A liquid ball of radius $R$ and volume $V=\tfrac43\pi R^3$ starts to freeze from one nucleus on its surface. The front advances at speed $v$ in all directions, and the liquid ahead of it nucleates at the rate $J$ per unit volume. The probability that the ball freezes with no second nucleation event is

$$P_1=\exp\left(-\frac65\,\frac{JVR}{v}\right).$$

The comments below take this statement phrase by phrase and supply the steps that lead to it.

**1. Beside "a liquid ball": the premises.**

- **(a) Shape.** The ball keeps its shape and its volume while it freezes. Liquid and solid have the same density, and the liquid is at rest.
- **(b) Start.** At time $t=0$ a nucleus of zero size appears at a point of the surface. The rest of the ball is liquid at that instant.
- **(c) Growth.** The front is sharp. A time $\tau$ after its birth, a nucleus has turned into solid every point, not already solid, that can be reached from it by a path of length at most $v\tau$ inside the ball.
- **(d) Nucleation.** In a short interval $dt$, a liquid element $dV$ produces a nucleus with probability $J\,dV\,dt$, independently of other elements and of its own past. After $t=0$ there is no other source of nuclei, whether in the solid, at the front or on the surface.
- **(e) Constancy.** The ball is held at a uniform, constant temperature, and the liquid keeps its composition. Accordingly $J$ and $v>0$ are taken to be constant in space and time.

By convention, a nucleation event is the birth of a nucleus that goes on to grow. The probability $P_1$ refers to the number of such events, and crystal orientation plays no part in its definition. The rate $J$ has the dimension of inverse volume times inverse time. Thus $JV$ is a frequency, $R/v$ is a time, and their product is a pure number.

**2. Beside "one nucleus on its surface": this is a condition of the problem.**

The surface has zero volume, so the process in (d) places a nucleus on it with probability zero. The nucleus in (b) must therefore have a separate origin, which we take to be a single surface site that acts once. The probability $P_1$ is conditional on this start, including the fact that the ball has stayed liquid until then.

The time for which the ball waited before $t=0$ does not enter. By (d), a liquid element that has waited a long time without nucleating has the same rate $J$ as one that has just reached the undercooling. The clock can therefore be started at the first nucleus with no loss of information.

**3. Beside "in all directions": the shape of the solid.**

Premise (c) measures distance along paths inside the ball. A ball is convex, so the straight segment from the nucleus to any of its points stays inside it, and the shortest allowed path is that segment. A point at straight-line distance $\rho$ from the nucleus is therefore reached at time $\rho/v$.

As long as no second nucleus has appeared, the solid at time $t$ is the part of the ball that lies within the distance $r=vt$ of the first nucleus. It is a lens, bounded on one side by the surface of the ball and on the other by the spherical front. The last point to freeze is the one diametrically opposite the nucleus, at distance $2R$. The freezing time for a single event is

$$t_f=\frac{2R}{v}. \tag{1}$$

**4. Beside "exp": where the exponential comes from.**

Let $S(t)$ be the probability that no second event has occurred up to time $t$, so that $S(0)=1$. Let $V_s(r)$ be the volume of the lens when the front has radius $r$. Given that no second event has occurred, the liquid volume is

$$V_l(t)=V-V_s(vt).$$

To survive until $t+dt$, the ball must survive until $t$ and then produce no nucleus during $dt$. Adding the probabilities in (d) over all liquid elements gives $JV_l\,dt$ for an event in that interval, to first order in $dt$. The multiplication rule for conditional probabilities gives

$$S(t+dt)=S(t)\,\bigl[1-JV_l(t)\,dt\bigr]+o(dt).$$

Subtracting $S(t)$, dividing by $dt$ and letting $dt\to0$ yields

$$\frac{dS}{dt}=-JV_l(t)\,S(t),\qquad S(t)=\exp\left[-J\int_0^t V_l(t')\,dt'\right]. \tag{2}$$

At $t_f$ no liquid remains, and $S$ stops changing. The required probability is therefore

$$P_1=S(t_f)=e^{-\Lambda},\qquad \Lambda=J\int_0^{t_f}V_l(t)\,dt. \tag{3}$$

No correction for collisions between grains belongs in (2). The factor that multiplies $S(t)$ is conditional on there being a single grain at time $t$, and under that condition the liquid volume is a known function of time. Histories with two or more grains have already been removed from $S$, so their later geometry cannot affect it. Equation (3) consequently holds for large $\Lambda$ as well as for small $\Lambda$.

**5. Beside "the liquid ahead of it": the volume of the lens.**

Put the origin at the first nucleus, with the polar axis pointing through the centre of the ball. Use spherical coordinates, with distance $\rho$ and polar angle $\theta$. By the law of cosines, the squared distance of a point from the centre is $\rho^2-2\rho R\cos\theta+R^2$. The point lies in the ball when this does not exceed $R^2$, which for $\rho>0$ is equivalent to

$$\rho\le 2R\cos\theta. \tag{4}$$

The front of radius $r$ is thus a spherical cap that extends from $\theta=0$ to the angle $\theta_m$ defined by $\cos\theta_m=r/(2R)$. Its area is

$$A(r)=2\pi r^2\int_0^{\theta_m}\sin\theta\,d\theta=2\pi r^2\left(1-\frac{r}{2R}\right). \tag{5}$$

The lens is a stack of such caps, each of thickness $d\rho$, so

$$V_s(r)=\int_0^r A(\rho)\,d\rho=\frac{2\pi}{3}r^3-\frac{\pi r^4}{4R},\qquad 0\le r\le 2R. \tag{6}$$

The first term is the hemisphere that would grow from a flat wall. The second removes the part of that hemisphere which lies outside the curved surface of the ball. At $r=2R$, equation (6) gives $\tfrac{16}{3}\pi R^3-4\pi R^3=\tfrac43\pi R^3$, the whole ball.

Introduce the reduced time $u=t/t_f=r/(2R)$, which runs from 0 to 1. Substituting $r=2Ru$ in (6) and dividing by $V$ gives the solid and liquid fractions

$$\frac{V_s}{V}=4u^3-3u^4,\qquad \frac{V_l}{V}=1-4u^3+3u^4. \tag{7}$$

The liquid fraction factorises as $(1-u)^2(1+2u+3u^2)$. It is therefore positive for $0\le u<1$ and vanishes at $u=1$, in agreement with (1).

**6. Beside "6/5": the time integral.**

Insert (7) into (3), with $dt=(2R/v)\,du$:

$$\Lambda=JV\,\frac{2R}{v}\int_0^1\left(1-4u^3+3u^4\right)du=JV\,\frac{2R}{v}\left(1-1+\frac35\right).$$

Hence

$$\boxed{\;P_1=e^{-\Lambda},\qquad \Lambda=\frac65\,\frac{JVR}{v}=\frac{8\pi}{5}\,\frac{JR^4}{v}\;} \tag{8}$$

under premises (a) to (e). The coefficient $6/5$ is the product of two factors. The factor 2 arises because the front has to cross a diameter. The factor $3/5$ is the liquid fraction averaged over the freezing time.

Stopping the same integral at an intermediate $u$ gives the survival probability during freezing:

$$S=e^{-\Lambda g(u)},\qquad g(u)=\frac{5u-5u^4+3u^5}{3}. \tag{9}$$

Here $g(0)=0$ and $g(1)=1$. At half the freezing time, when the front passes through the centre, (7) gives a solid fraction of $5/16$, while (9) gives $g=73/96$. More than three quarters of the exponent thus accumulates in the first half of the freezing time.

**7. Beside "R/v": the length in the exponent is a mean distance.**

The integral in (3) adds up liquid volume over time. It can also be taken in the other order, by asking how long each volume element stays liquid. The integrand is non-negative, so Tonelli's theorem permits the exchange. By comment 3, an element at distance $\rho$ stays liquid for the time $\rho/v$. Therefore

$$\Lambda=J\int_{\text{ball}}\frac{\rho}{v}\,dV=\frac{JV\bar\rho}{v},\qquad \bar\rho=\frac1V\int_{\text{ball}}\rho\,dV, \tag{10}$$

where $\bar\rho$ is the mean distance from the first nucleus to the points of the ball. With the limit (4),

$$\int_{\text{ball}}\rho\,dV=2\pi\int_0^{\pi/2}\sin\theta\int_0^{2R\cos\theta}\rho^3\,d\rho\,d\theta=8\pi R^4\int_0^{\pi/2}\cos^4\theta\,\sin\theta\,d\theta=\frac{8\pi R^4}{5}.$$

Division by $V$ gives $\bar\rho=6R/5$. This reproduces (8) without the lens volume. The time $6R/(5v)$ is the mean time for which a point of the ball remains liquid after the first nucleus has appeared, given that no second one forms.

**8. Beside "surface" again: what the starting point contributes.**

The derivation of (10) used the convexity of the ball but not the position of the nucleus. We may therefore replace (b) by a start at distance $b$ from the centre, with $0\le b\le R$, and compute $\bar\rho$ again.

Divide the ball into shells of radius $y$ about its centre. Let $\mu$ be the cosine of the angle, seen from the centre, between the nucleus and a point of a shell. Equal intervals of $\mu$ carry equal areas, so the mean distance from the nucleus to the shell is

$$\frac12\int_{-1}^{1}\sqrt{y^2+b^2-2yb\mu}\;d\mu=\frac{(y+b)^3-|y-b|^3}{6yb}.$$

Expanding the cubes gives $b+y^2/(3b)$ for $y<b$ and $y+b^2/(3y)$ for $y>b$. A shell holds the fraction $3y^2\,dy/R^3$ of the volume, so

$$\bar\rho=\frac{3}{R^3}\left[\int_0^b\left(by^2+\frac{y^4}{3b}\right)dy+\int_b^R\left(y^3+\frac{b^2y}{3}\right)dy\right].$$

The first integral is $2b^4/5$. The second is $R^4/4+b^2R^2/6-5b^4/12$. With $a=b/R$, their sum gives

$$\frac{\bar\rho}{R}=\frac34+\frac{a^2}{2}-\frac{a^4}{20}. \tag{11}$$

The derivative $a-a^3/5$ is positive for $0<a\le1$. The coefficient therefore rises steadily from $3/4$ for a start at the centre to $6/5$ for a start on the surface. At given $J$, $v$ and $R$, equation (8) is the lowest single-event probability over all starting points. It is consequently also a lower bound for any random distribution of starting points, because an average cannot be less than the smallest value averaged.

**9. Beside "no second event": what the exponent counts.**

Return to the surface start. Premise (d) can be realised by scattering candidate events through the ball and through time as a Poisson process of density $J$, whatever the state of the material. A candidate becomes a nucleus if its site is still liquid, and is discarded otherwise.

Candidates with $t>\rho/v$ fall on solid. Let $M$ be the number of the remaining ones, those with $0<t<\rho/v$. By (10), this region of space and time has the measure $\Lambda/J$, so $M$ has a Poisson distribution with mean $\Lambda$.

Let $N$ be the number of nuclei that form after the first. If $M\ge1$, the earliest of these candidates meets liquid and becomes a nucleus. Thus $N=0$ and $M=0$ are the same event, with probability $e^{-\Lambda}$. A later candidate may fall inside the grain of an earlier one and be discarded, so $N\le M$. Since $N$ is at least 1 whenever $M\ge1$, taking means gives

$$1-e^{-\Lambda}\le\langle N\rangle\le\Lambda. \tag{12}$$

The exponent is therefore the mean number of candidates, and it is an upper bound on the mean number of additional nuclei.

**10. Beside "speed v" and "rate J": what constancy demands.**

Let $L$ be the latent heat per unit volume. At constant temperature, heat must leave the ball as fast as the front releases it. During single-event freezing that rate is

$$L\,\frac{dV_s}{dt}=Lv\,A(vt).$$

By (5), $A$ vanishes at $r=0$ and at $r=2R$. Its derivative $4\pi r-3\pi r^2/R$ has one zero between them, at $r=4R/3$, where $A$ reaches its maximum of $32\pi R^2/27$. Dividing by the surface area $4\pi R^2$ gives the peak heat flux, averaged over the surface:

$$q_{\max}=\frac{8}{27}\,Lv. \tag{13}$$

This flux is independent of $R$ and proportional to $v$. We call growth slow when the surroundings can remove it while holding the ball at the temperature required by (e).

Premise (e) can be relaxed to let $J$ and $v>0$ vary in time while remaining uniform in space. The front radius is then $r=\int_0^t v\,dt'$. The argument of comment 4 goes through with $J$ inside the time integral, and the substitution $dt=dr/v$ gives

$$\Lambda=\int_0^{2R}\frac{J}{v}\,\bigl[V-V_s(r)\bigr]\,dr. \tag{14}$$

Here $J/v$ is evaluated at the moment when the single front has radius $r$. The bracket is non-negative and integrates to $\tfrac65VR$. Equation (8) therefore remains valid whenever the ratio $J/v$ is constant. If the ratio varies between two limits, $\Lambda$ lies between the two values that (8) gives for those limits.

**11. Beside "VR": the fourth power of the size.**

The ball offers a volume proportional to $R^3$ for a time proportional to $R$, so $\Lambda$ grows as $R^4$. At fixed $J$ and $v$, doubling the radius multiplies $\Lambda$ by 16 and replaces $P_1$ by $P_1^{16}$.

Solving (8) for the radius at which $P_1$ equals a chosen value $p$, with $0<p<1$, gives

$$R_p=\left[\frac{5v\,\ln(1/p)}{8\pi J}\right]^{1/4}. \tag{15}$$

Balls smaller than $R_p$ freeze from a single event with probability greater than $p$. The kinetics enter through the ratio $v/J$, and a sixteenfold change in that ratio changes $R_p$ by a factor of 2.

**12. Beside the result: a numerical illustration.**

Take a model of a Sn-0.7Cu solder ball of radius 0.15 mm, held 5 K below its liquidus temperature and freezing slowly from one surface site. Composition and undercooling enter (8) through $J$ and $v$. For this undercooling we assume a front speed of 0.02 mm/s, a nucleation rate of 2 mm⁻³ s⁻¹ and a latent heat of 0.4 J/mm³. These three values are assumed parameters, so the results belong to the model and are not measured properties of the alloy.

The volume of the ball is 0.0141 mm³. While it is entirely liquid, it produces nuclei at the rate $JV$, which is 0.0283 s⁻¹. By (1), a single front crosses it in 15 s. By (10), a point of the ball stays liquid for 9 s on average. According to (13), holding the undercooling during this time requires the removal of a peak flux of 2370 W/m².

The exponent $\Lambda$ is the product of the rate $JV$ and the mean liquid time, and equals 0.254. By (12), the mean number of additional nuclei lies between 0.225 and 0.254. By (15), the radius at which a single event has probability $1/2$ is 0.193 mm, which is larger than the radius of this ball.

The plot below shows $P_1$ against the radius at $v$ = 0.02 mm/s and $J$ = 2 mm⁻³ s⁻¹: because $\Lambda$ grows as $R^4$, the probability stays close to 1 for small balls and then falls steeply. A start at the centre, with the coefficient $3/4$ from (11) in place of $6/5$, moves the radius at which $P_1=1/2$ only from 0.193 mm to 0.217 mm. A sixteenfold nucleation rate with the surface start halves that radius, to 0.096 mm.

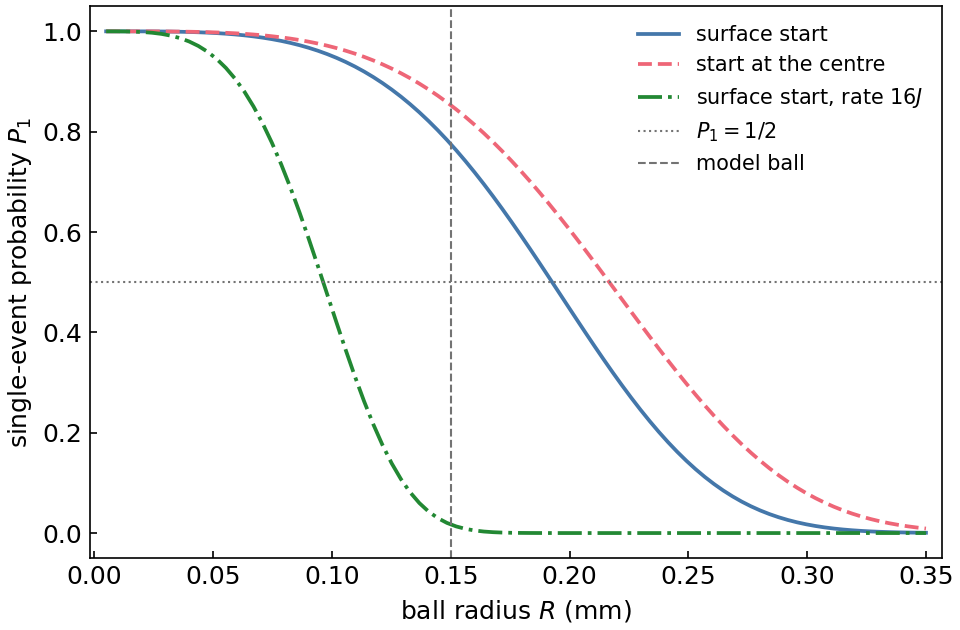

Equation (8) gives the probability that the model ball freezes from its single surface nucleus as $P_1=$ **0.775**. The probability of at least one further nucleation event is 0.225.